C54 grains nucleate at a constant rate and spread through C49 titanium disilicide in a two-dimensional model near 973 K. The Avrami exponent $n = 3.08/\ln(t_{90}/t_{10})$ uses the times of 10% and 90% transformation. The contours assume rough activation energies: 5 eV for nucleation, 4 eV for growth.

**1. At uniform temperature, which geometry tolerates a late nucleation start better?**

The strip. Compare where the +0.1 curves meet the horizontal axes: it tolerates between three and four times the delay. Its slower transformation makes the same delay change the logarithm 1.6 times less. The shift also scales as $n^2$, giving another factor 9/4.

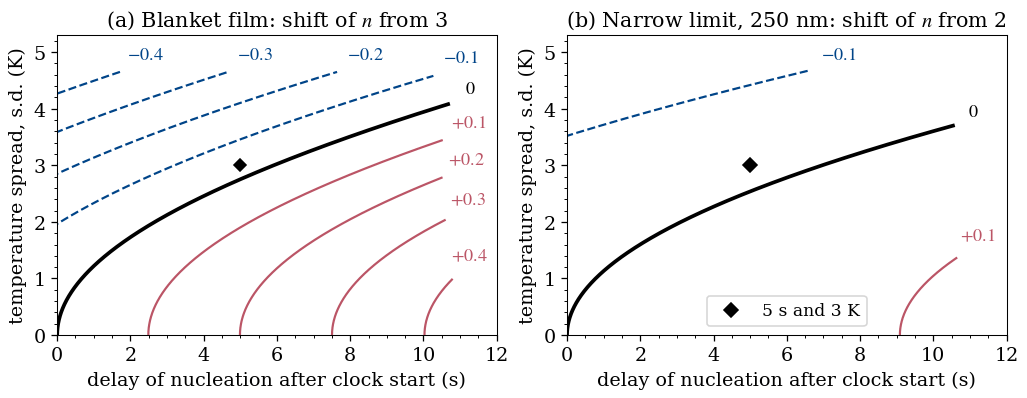

**2. In the film with no delay, is a 1 K spread negligible at a tolerance of 0.05 in $n$?**

Yes. On the left axis, the −0.4 curve starts about twice as high as the −0.1 curve. Four times the shift for twice the spread means a quadratic law. With −0.1 at 2 K, 1 K costs only about 0.025.

**3. The film's diamond lies near cancellation. Does halving both errors preserve it?**

No. The evenly spaced feet of the red curves show that delay acts linearly. Its shift halves, while that of the spread falls to a quarter. The point crosses the black curve, and $n$ ends roughly 0.04 too high: smaller errors, but a comparable or larger net bias.